# Kerker screening length from the decay of a vacuum error

In a self-consistent electronic-structure calculation, the density is corrected step by step, and a preconditioner decides how much of each correction is applied at each wavelength. We followed one density error in a periodic cell of 80 Å metal and 80 Å vacuum, using a linear model with a sharp-edged metal, local screening and no exchange-correlation response. The error is the one that the Kerker preconditioner removes most slowly. Its potential is flat inside the metal but curved across the vacuum, so spurious charge lies where there should be none (Fig. 1).

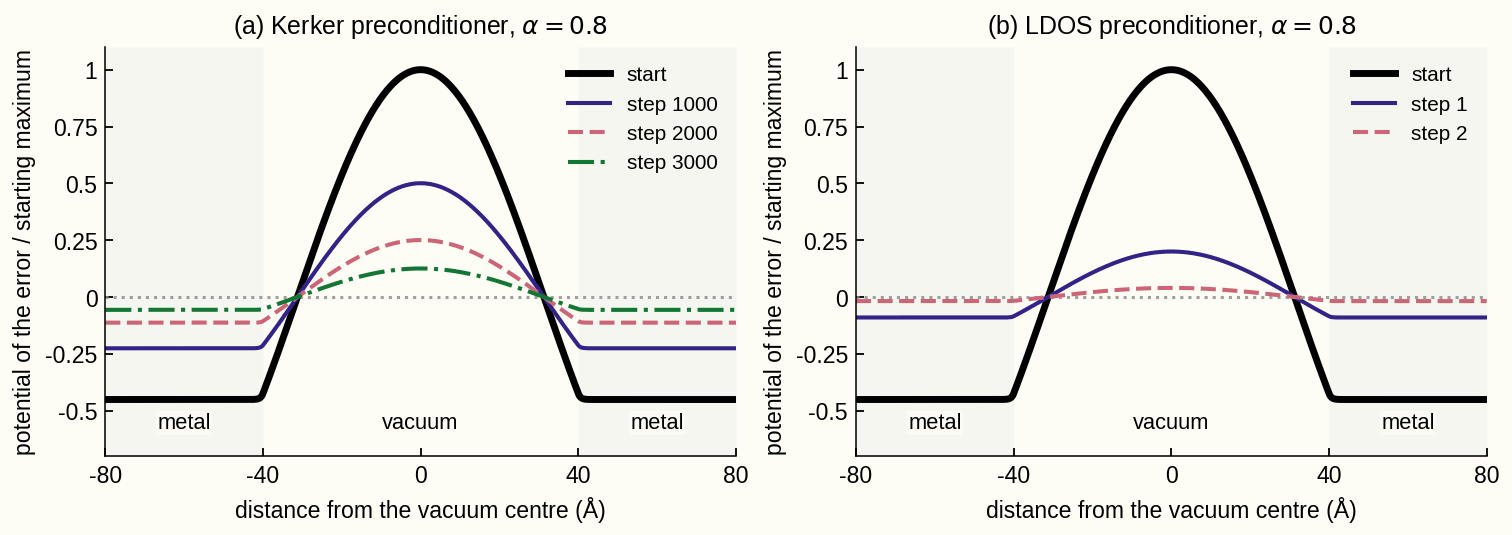

**Figure 1.** Electrostatic potential of the density error, divided by its starting maximum, during mixing with damping $\alpha=0.8$. (a) Kerker preconditioner, which assumes metallic screening throughout the cell. (b) Preconditioner based on the local density of states (LDOS), which screens only the metal. Both runs start from the same error (black). Grey shading marks the metal; the dotted line marks zero. Note the different step numbers in the two legends.

The decay in panel (a) reveals a setting of the Kerker preconditioner that is not plotted: the screening length $1/k$ that it assumes everywhere. In the vacuum the potential follows $\cos qs$, where $s$ is the distance from the centre. All curves cross zero at the same distance $s_0$, a quarter wavelength from the centre, so $q=\pi/(2s_0)$. Reading $s_0$ from the axis gives $q\approx0.05$ Å$^{-1}$. The second reading is the ratio $r$ of the central heights of successive curves, 1000 steps apart. Each step multiplies the error by $1-\alpha\lambda$, hence

$$\lambda\approx\frac{\ln(1/r)}{1000\,\alpha}\approx9\times10^{-4}.$$

Kerker damps a correction of wavevector $q$ by $q^2/(q^2+k^2)$, even in the vacuum, where the full correction is needed. This factor is $\lambda$, and since it is small, $1/k\approx\sqrt{\lambda}/q\approx0.6$ Å. We had set $k$ to the Thomas–Fermi wavevector of the metal, the usual match for a bulk metal; the vacuum error decays slowly because the same value is applied where nothing screens. If metal and vacuum were both twice as thick, $q$ would halve and each factor $r$ would take about 4000 steps.

No such length can be extracted from panel (b). Its first step already brings the central peak below the dashed curve of panel (a), and the factor per step is simply $1-\alpha$, whatever $q$ and $k$ are. This is exact only because the LDOS preconditioner coincides with the true response in this model. In a Kohn–Sham jellium slab of the same dimensions, with exchange-correlation included, the slowest error keeps a factor of 0.50 per LDOS step at the same damping.